SEALED NICKEL KEYHOLE: INFERRING WHAT FILLS IT

1. Problem and data

A keyhole in a nickel microstructure closes while it is full of nickel sulfamate solution. The bath holds C₀ = 1500 mol/m³ of nickel, that is 1.5 mol/L. The sealed space is modelled as a flat slit between two parallel nickel faces. Its gap at sealing is W = 200 µm, with standard error σ_W = 0.5 µm.

A gauge records the narrowing y of the gap, summed over both faces. The gauge has an unknown zero b. Readings start at sealing, t = 0, and follow at equal intervals τ = 100000 s. All data are made for this exercise and rounded to whole nanometres:

t = 0:   y₀ = 1 nm
t = τ:   y₁ = 1502 nm
t = 2τ:  y₂ = 1995 nm
t = 3τ:  y₃ = 2235 nm
t = 4τ:  y₄ = 2417 nm

Each reading has an independent standard error σ = 2 nm, rounding included.

Wanted:
• the part of the narrowing paid for by nickel sealed in the pocket
• the rate at which that nickel is used up
• the rate of narrowing supplied from outside the pocket
• the nickel concentration at the moment of sealing

The first four readings serve for the inference. The fifth is held back as a test.

2. Nickel balance and the floor on the void

Conventions:
• "Void" means metal-free volume, whether liquid or gas fills it.
• C is the total concentration of dissolved nickel in all its species, at sealing.
• V_m is the molar volume of dense nickel metal.

Let the pocket have volume V₀ at sealing and hold N₀ = C V₀ moles of dissolved nickel. Later N moles are still dissolved. The difference N₀ − N has become metal on the walls. Let X be the volume lost because walls move inward or nickel arrives from outside. Then

V = V₀ − V_m (N₀ − N) − X.

A wall atom that dissolves and redeposits inside the pocket leaves this balance unchanged: it adds one atom to N and then removes it again.

For rigid walls and no arrival from outside, X = 0. Since N ≥ 0,

V/V₀ ≥ 1 − V_m C.

Equality requires that every dissolved nickel ion is reduced and stays in the pocket as dense metal. The fraction V_m C is thus a ceiling on self-filling, and 1 − V_m C is a floor on the void.

For the slit, V₀ = (face area) × W. With dense, uniform deposits on the two faces and a fixed face area, the ceiling on self-supplied narrowing is V_m C W.

3. A conclusion before any fit

Take an assumed molar volume V_m = 6.6 cm³/mol with an assumed relative standard error of 1 %. If the pocket was sealed at the full bath concentration, then

V_m C₀ = 0.00990
floor on the void fraction = 0.9901
ceiling on narrowing, V_m C₀ W = 1980 nm.

The readings show a narrowing y₄ − y₀ = 2416 nm. This exceeds the ceiling by 436 nm.

Error of the excess, with C₀ taken as exact:

σ_x² = 2σ² + (V_m C₀ W)² [(σ_W/W)² + (σ_V/V_m)²]

σ_x = 21 nm.

The excess is 21 standard errors. Within the model, nickel sealed in at bath concentration or below cannot account for the narrowing. Some of it came from wall motion or from nickel that entered.

4. Model for the time course

Premises:
• The pocket contains an excess of a reducing agent (assumed), which supplies the electrons for Ni²⁺ + 2e⁻ → Ni.
• Dissolved nickel disappears by first order: dN/dt = −kN.
• Wall motion and arrival from outside together narrow the gap at a constant rate r.

The first-order law gives N = N₀ e^(−kt). Insert this in the balance, divide by the face area and add the gauge zero:

y(t) = b + a (1 − e^(−kt)) + r t,  a = V_m C W.

The two sources have different signatures. The self-supplied part saturates at a. The outside part keeps growing.

The unknowns are b, a, k and r: four unknowns, four readings.

5. Inversion in closed form

Write q = e^(−kτ) and ρ = rτ. Then

y_j = b + a (1 − q^j) + jρ.

Second differences remove b and ρ:

e₁ = 2y₁ − y₀ − y₂ = a (1 − q)²
e₂ = 2y₂ − y₁ − y₃ = a q (1 − q)².

Their ratio gives q. Then 1 − q = (e₁ − e₂)/e₁, and therefore

q = e₂/e₁
a = e₁³/(e₁ − e₂)²
ρ = y₁ − y₀ − e₁²/(e₁ − e₂).

The last line follows from y₁ − y₀ = a(1 − q) + ρ with a(1 − q) = e₁/(1 − q).

Numbers:

e₁ = 1008 nm,  e₂ = 253 nm
q = 0.2510
a = 1797 nm
k = −ln(q)/τ = 1.38 × 10⁻⁵ s⁻¹
ρ = 155 nm per interval
r = ρ/τ = 0.00155 nm/s.

Over the four intervals the outside part amounts to 4ρ = 621 nm. This is more than the minimum excess of section 3. That minimum credited the pocket with the full bath concentration and with complete use of its nickel.

6. How reading errors carry through

Premises: independent reading errors of equal σ, carried to first order.

For the amplitude,

∂a/∂e₁ = (1 − 3q)/(1 − q)³
∂a/∂e₂ = 2/(1 − q)³.

Each reading enters both second differences with known integer weights. Collecting them gives

δa = [−(1 − 3q) δy₀ − 6q δy₁ + 3(1 + q) δy₂ − 2 δy₃]/(1 − q)³.

The four weights add to zero, so a common shift of the gauge has no effect on a. Adding the squares:

σ_a = σ √(14 + 12q + 54q²)/(1 − q)³.

For the rate constant, δ(kτ) = δe₁/e₁ − δe₂/e₂. The same collection gives

σ_k = (σ/τ) √(6 + 8q + 6q²)/e₂.

For the outside supply,

δρ = [−q² δy₀ + q(2 + q) δy₁ − (1 + 2q) δy₂ + δy₃]/(1 − q)²

σ_ρ = σ √(2 + 4q + 8q² + 4q³ + 2q⁴)/(1 − q)².

Numbers:

σ_a = 22 nm, an amplification of σ by 10.8
σ_k = 2.3 × 10⁻⁷ s⁻¹
σ_ρ = 6.7 nm per interval.

The errors of a and ρ are linked, because both come from the same readings. Multiply their weights pairwise and add:

cov(a, ρ) = −σ² (5 + 9q + 17q² + 9q³)/(1 − q)⁵.

This is negative for every q between 0 and 1. Here the correlation coefficient is −0.991. An error that credits too much to the sealed nickel thus tends to credit too little to the outside supply.

Choice of interval: as kτ → 0, 1 − q → kτ and the root in σ_a tends to √80. Hence

σ_a → √80 σ/(kτ)³.

In this limit, halving the interval multiplies the error of a by eight.

7. Test with the fifth reading

The model makes successive second differences a geometric sequence. The next one is e₂²/e₁, so the predicted fifth reading is

y₄(pred) = 2y₃ − y₂ − e₂²/e₁ = 2411.5 nm.

The measured reading minus the prediction is R = 5.5 nm. The prediction shares errors with the first four readings. With the fifth reading's own error included,

σ_R = σ √(6 + 16q + 26q² + 16q³ + 6q⁴) = 6.9 nm.

|R| is smaller than σ_R. The fifth reading gives no ground to reject the model at this precision.

Narrowing y is plotted against time in units of τ, together with its self-supplied part a(1 − e^(−kt)) and its outside part rt, for the inferred a = 1797 nm, k = 1.38 × 10⁻⁵ s⁻¹ and ρ = 155 nm per interval. The self-supplied part levels off below the ceiling V_m C₀ W, while the steady outside part carries the total past it. The model curve passes through the four readings used to fix it, and the fifth lies close to its continuation.

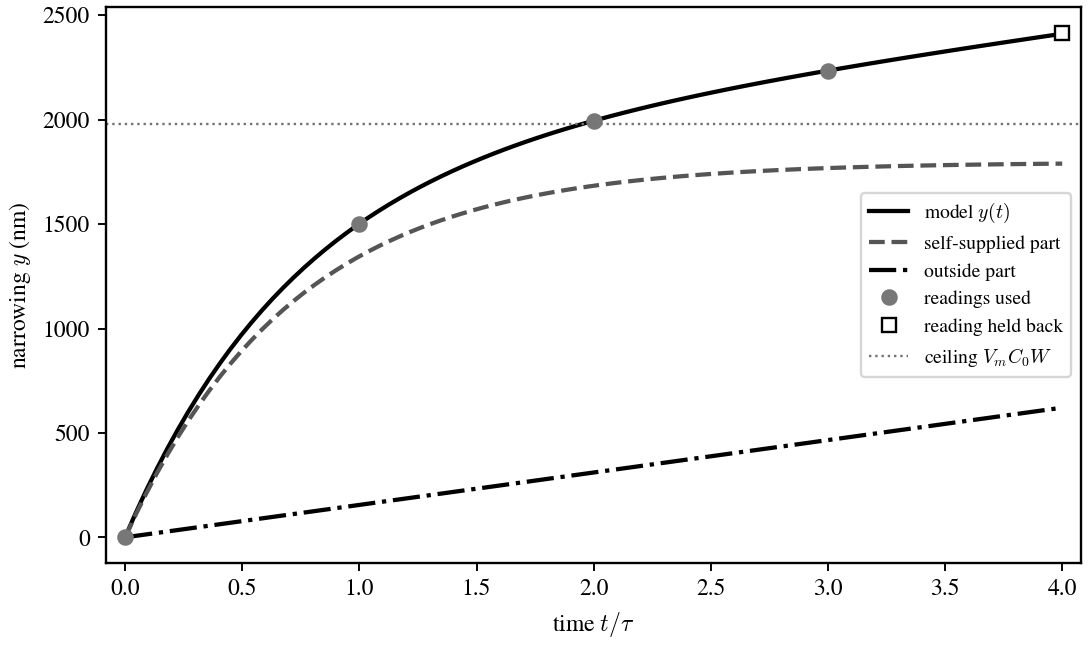

8. Concentration at sealing

The self-filled fraction needs no molar volume:

f = a/W = 0.00898.

The floor on the void fraction for this pocket, with outside supply switched off, is

1 − f = 0.9910.

The concentration does need the assumed V_m:

C = a/(V_m W) = 1361 mol/m³.

C is a product of powers, and the errors of a, W and V_m are taken as independent. Their relative errors then add in squares:

(σ_C/C)² = (σ_a/a)² + (σ_W/W)² + (σ_V/V_m)²

σ_C = 22 mol/m³.

The inferred concentration lies below the bath value by 139 mol/m³, or 6.5 standard errors. If the first reading was taken at sealing, the model says that the solution was already depleted when the pocket closed.

9. An ambiguity in that last step

Suppose instead that the pocket closed at the full bath concentration, but the first reading came a time t₀ after sealing. Keep W as the gap at sealing, and count t from the first reading. The self-supplied narrowing after that reading is

V_m C₀ W [e^(−kt₀) − e^(−k(t + t₀))] = V_m C₀ W e^(−kt₀) (1 − e^(−kt)).

This has the same shape as before, with amplitude a = V_m C₀ W e^(−kt₀). The delay that reproduces the inferred amplitude is

t₀ = ln(C₀/C)/k = 7030 s.

The gap readings fix a. They do not distinguish depletion before sealing from a late first reading. An independent record of the sealing time removes the ambiguity.

10. What it would take to close the gap

Self-supply ends at a. Full closure therefore needs the outside term to provide the rest, W − a. If r stayed constant until closure, the number of intervals would be

n = (W − a)/ρ = 1280,

or a time nτ = 1.28 × 10⁸ s. The omitted term a q^n does not change this result within one part in a million.

With r = 0 there is no closure time: the gap tends to W − a, and the void fraction stays above 1 − V_m C. The sealed nickel sets how much the pocket can fill itself; k sets how fast it approaches that limit.